# What are the net speed and the ultimate pressure of a 110 K panel pumping water vapour?

A load lock with walls at 293 K contains water vapour, and a cold array at 110 K faces it. I treat the array as one flat panel of area $A$ at temperature $T_c$, already covered with ice, and the vapour as a gas at temperature $T_g$.

Molecules condense on the panel, but the ice also evaporates. What is the net pumping speed at pressure $P$, and at what pressure does pumping stop? I expected it to stop at the saturation pressure $P_s(T_c)$ of the ice. Does the warmer gas change that?

---

## Answer

It does. With a common sticking and evaporation coefficient $a$,

$$
S=\frac{aA\bar v}{4}\left[1-\frac{P_s(T_c)}{P}\sqrt{\frac{T_g}{T_c}}\right],
\qquad
P_u=P_s(T_c)\sqrt{\frac{T_g}{T_c}},
$$

where $\bar v=\sqrt{8kT_g/(\pi m)}$ is the mean molecular speed in the gas, $m$ the molecular mass and $k$ Boltzmann's constant. Pumping stops at $P_u$, which exceeds $P_s(T_c)$ when the gas is warmer than the panel. The reason is that the two molecular fluxes have to balance, and a flux depends on temperature as well as on pressure.

### Premises

1. The flow is free molecular: molecules travel between surfaces without colliding with one another.
2. The molecules arriving at the panel have the velocity distribution of a Maxwellian gas at $T_g$, with number density $n$. The pressure $P$ in the formulas is the pressure $nkT_g$ of that gas. Molecules that leave the panel reach the walls and take on the temperature $T_g$ before they return.
3. The panel is flat, with one exposed face of area $A$. Its ice layer has the uniform temperature $T_c$ and the saturation pressure $P_s(T_c)$ of bulk ice.
4. A fraction $a$ of the arriving molecules condenses, and the rest go back to the gas. This fraction is the same for vapour at $T_g$ and at $T_c$.
5. The rate of evaporation depends on the state of the ice alone, and not on the gas in front of it.
6. The vapour is an ideal gas.

### Step 1: the flux arriving from a gas

Let $x$ point towards the surface. In a Maxwellian gas of density $n$ and temperature $T$, molecules with velocity component $v_x>0$ reach a unit area at the rate

$$
\Gamma=n\int_0^\infty v_x\sqrt{\frac{m}{2\pi kT}}\;e^{-mv_x^2/(2kT)}\,dv_x .
$$

Since $\int_0^\infty v_x e^{-mv_x^2/(2kT)}dv_x=kT/m$, this gives

$$
\Gamma=n\sqrt{\frac{kT}{2\pi m}}=\frac{P}{\sqrt{2\pi mkT}},
$$

where the last form uses $n=P/(kT)$.

The mean speed follows from the distribution of speeds:

$$
\bar v=\int_0^\infty 4\pi\left(\frac{m}{2\pi kT}\right)^{3/2}v^3e^{-mv^2/(2kT)}\,dv
=\sqrt{\frac{8kT}{\pi m}} .
$$

Dividing by 4 gives $\bar v/4=\sqrt{kT/(2\pi m)}$, so the flux is also $\Gamma=n\bar v/4$.

By premise 4, the flux condensing on the panel from the gas at $T_g$ is therefore

$$
\Gamma_{\rm cond}=\frac{aP}{\sqrt{2\pi mkT_g}} .
$$

### Step 2: the flux evaporating from the ice

Place the same ice in a closed vessel whose walls and vapour are also at $T_c$. At equilibrium the vapour pressure is $P_s(T_c)$, and the amount of ice is constant. Evaporation then equals condensation. Step 1, applied to this vapour, gives the condensing flux, so

$$
\Gamma_{\rm evap}=\frac{aP_s(T_c)}{\sqrt{2\pi mkT_c}} .
$$

By premise 5, the ice evaporates at this same rate when it faces the load lock instead. The temperature under the root is $T_c$, because the equilibrium that fixes the rate is an equilibrium at $T_c$.

This is also where the equality of the two coefficients enters. Equilibrium at $T_c$ makes the evaporation coefficient equal to the sticking coefficient for vapour at $T_c$. Premise 4 extends that value to the vapour arriving at $T_g$.

### Step 3: the net rate of capture

Molecules that bounce off the panel are not removed from the gas. The net number captured per unit time is the difference of the two fluxes, multiplied by the area:

$$
\dot N=aA\left[\frac{P}{\sqrt{2\pi mkT_g}}-\frac{P_s(T_c)}{\sqrt{2\pi mkT_c}}\right].
$$

### Step 4: from capture rate to pumping speed

The pumping speed is the volume of gas, measured at $P$ and $T_g$, that is removed per unit time. One molecule occupies the volume $kT_g/P$ in that gas, so $S=\dot N\,kT_g/P$.

The first term of $\dot N$ contributes

$$
aA\,\frac{kT_g}{\sqrt{2\pi mkT_g}}
=aA\sqrt{\frac{kT_g}{2\pi m}}
=\frac{aA\bar v}{4}.
$$

The second contributes, with its minus sign,

$$
-aA\,\frac{P_s(T_c)}{P}\,\frac{kT_g}{\sqrt{2\pi mkT_c}}
=-\frac{aA\bar v}{4}\,\frac{P_s(T_c)}{P}\sqrt{\frac{T_g}{T_c}} .
$$

Their sum is the speed stated at the top. With the abbreviation $S_0=aA\bar v/4$ it reads

$$
S=S_0\left(1-\frac{P_u}{P}\right),\qquad P_u=P_s(T_c)\sqrt{\frac{T_g}{T_c}} .
$$

### Step 5: where pumping stops

The speed vanishes at $P=P_u$. Above this pressure $S$ is positive and the ice layer grows. Below it $S$ is negative and the panel is a source of vapour.

At $P=P_s(T_c)$, your proposed stopping point, the arriving flux is smaller than the saturated flux at $T_c$ by the factor $\sqrt{T_c/T_g}$. A warm gas at a given pressure has fewer molecules per volume, in proportion to $1/T$, while their mean speed grows as $\sqrt T$. The flux thus falls as $1/\sqrt T$, and the pressure has to rise by $\sqrt{T_g/T_c}$ to restore the balance. For $T_g=T_c$ the result reduces to $P_u=P_s(T_c)$.

The coefficient $a$ cancels from $P_u$ because it multiplies both fluxes. A smaller $a$ lowers the speed and leaves the stopping pressure unchanged.

### Step 6: the pressure reached with a gas load

Let water vapour enter the load lock at a constant throughput $Q$, in units of pressure times volume per time at $T_g$. Take the pressure as uniform and the gas content of the volume $V$ as $PV/(kT_g)$ molecules. Conservation of molecules, multiplied by $kT_g$, gives

$$
V\frac{dP}{dt}=Q-SP=Q-S_0(P-P_u).
$$

For constant $T_c$, $T_g$ and $Q$, and an initial pressure $P_0$, the solution is

$$
P(t)=P_\infty+(P_0-P_\infty)e^{-S_0t/V},
\qquad P_\infty=P_u+\frac{Q}{S_0}.
$$

Without a load, the pressure tends to $P_u$ from either side, provided that ice remains on the panel. With a load, the steady pressure lies higher by $Q/S_0$.

### Step 7: the effect of a warmer panel

Let $L$ be the molar heat of sublimation and $R$ the gas constant. For an ideal vapour, with the volume of the ice neglected beside that of the vapour, the Clausius–Clapeyron equation is $d\ln P_s/dT=L/(RT^2)$. Integrating it at constant $L$ from $T_c$ to another panel temperature $T$ gives

$$
P_s(T)=P_s(T_c)\exp\left[\frac{L}{R}\left(\frac1{T_c}-\frac1T\right)\right],
\qquad
P_u(T)=P_s(T)\sqrt{\frac{T_g}{T}} .
$$

Hence

$$
\frac{d\ln P_u}{dT}=\frac{L}{RT^2}-\frac{1}{2T},
$$

which is positive for $RT<2L$. In that range, warming the panel raises its ultimate pressure, although the square root alone falls.

### Numerical illustration: the load lock

Take a model load lock with these values:

| Quantity | Value | Status |
|---|---:|---|
| Gas temperature $T_g$ | 293 K | given |
| Panel temperature $T_c$ | 110 K | given |
| Panel area $A$ | 0.02 m² | given |
| Volume $V$ | 0.05 m³ | given |
| Molecular mass $m$ | 18.015 amu | given |
| Coefficient $a$ | 0.9 | assumed |
| Saturation pressure $P_s(T_c)$ | 2 × 10⁻¹² Pa | assumed |
| Heat of sublimation $L$ | 51 kJ/mol | assumed |
| Water load $Q$ | 2 × 10⁻⁵ Pa m³/s | assumed |

The mean speed is $\bar v=$ 587 m/s, which gives $S_0=$ 2.64 m³/s.

The temperature factor $\sqrt{T_g/T_c}$ is 1.63, so pumping stops at $P_u=$ 3.26 × 10⁻¹² Pa.

With the assumed load, the pressure settles at $P_\infty=$ 7.57 × 10⁻⁶ Pa, with the time constant $V/S_0=$ 18.9 ms. Evaporation from the panel accounts for a fraction 4.31 × 10⁻⁷ of this pressure. In this model the load, and not the ice, sets the pressure at 110 K.

Now let the panel warm up, with $a$, $L$ and $Q$ unchanged. Evaporation contributes as much to the steady pressure as the load when $P_u(T)=Q/S_0$. Solving this with the formula of step 7 gives $T=$ 150 K. The steady pressure is then $2Q/S_0=$ 1.51 × 10⁻⁵ Pa, and the net speed has fallen to $S_0/2=$ 1.32 m³/s.

How warm can the panel become before its ice, and not the load, sets the pressure? The plot shows the steady pressure and its two parts against the panel temperature, for gas at 293 K and with $a=$ 0.9, $L=$ 51 kJ/mol and $Q=$ 2 × 10⁻⁵ Pa m³/s held fixed. The steady pressure stays close to $Q/S_0$ while the panel is cold, then bends upwards around the crossing at 150 K and follows $P_u(T)$ beyond it.

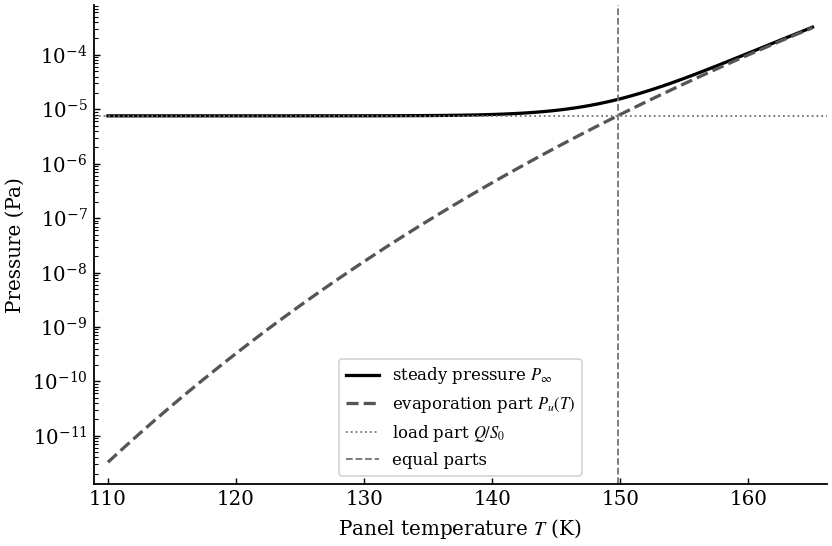

